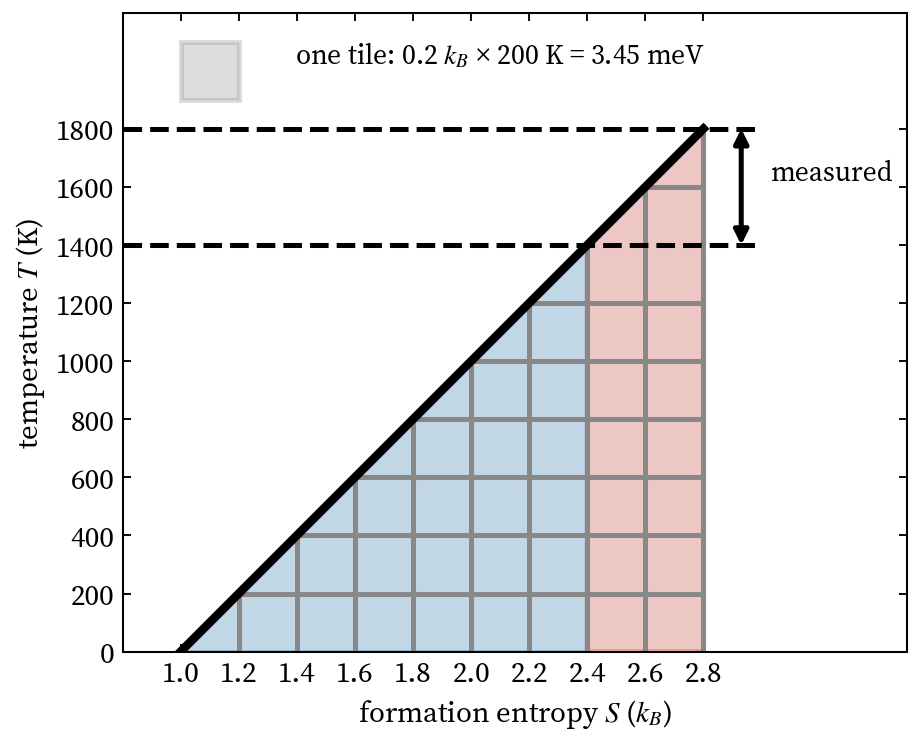

This is a model of vacancies in a metal: the entropy $S$ of forming one vacancy, against temperature $T$. No enthalpy is plotted, but you can get its change by counting tiles.

Take a thin vertical strip under the black line. Its width is a small step in entropy, $dS$, and its height is $T$. At constant pressure the formation enthalpy $H$ changes by $dH = T\,dS$, which is exactly the area of that strip. So area here is energy, and the grey tile at the top gives the exchange rate.

Let me do the red part. The column from 2.4 to 2.6 holds seven full tiles and a half tile under the slope. The next holds eight and a half. That makes 16 tiles, or about 55 meV: the rise in enthalpy across the window marked "measured".

Now you do the blue part. Count the full tiles, add the halves along the black line, and multiply by 3.45 meV.

Your blue number is the larger one. It's the enthalpy gained on the way up to the window, where an experiment confined to the window has no data.

Why does that matter? People plot the logarithm of the vacancy concentration against $1/T$ and read an enthalpy from the slope. That slope reports $H$ at the temperatures of the measurement. Compared with the cold end of this line, it is therefore too high by at least your blue area, and by at most blue plus red. If the cold value is 1.60 eV, between which two values must the fitted enthalpy fall?

The straight black line is an assumption, with round numbers of roughly palladium's size. It is also classical: in a real ordered crystal the entropy would drop to zero at 0 K, so "cold value" here means where this line leads. For a different curve, the tile count changes, but the area rule stays.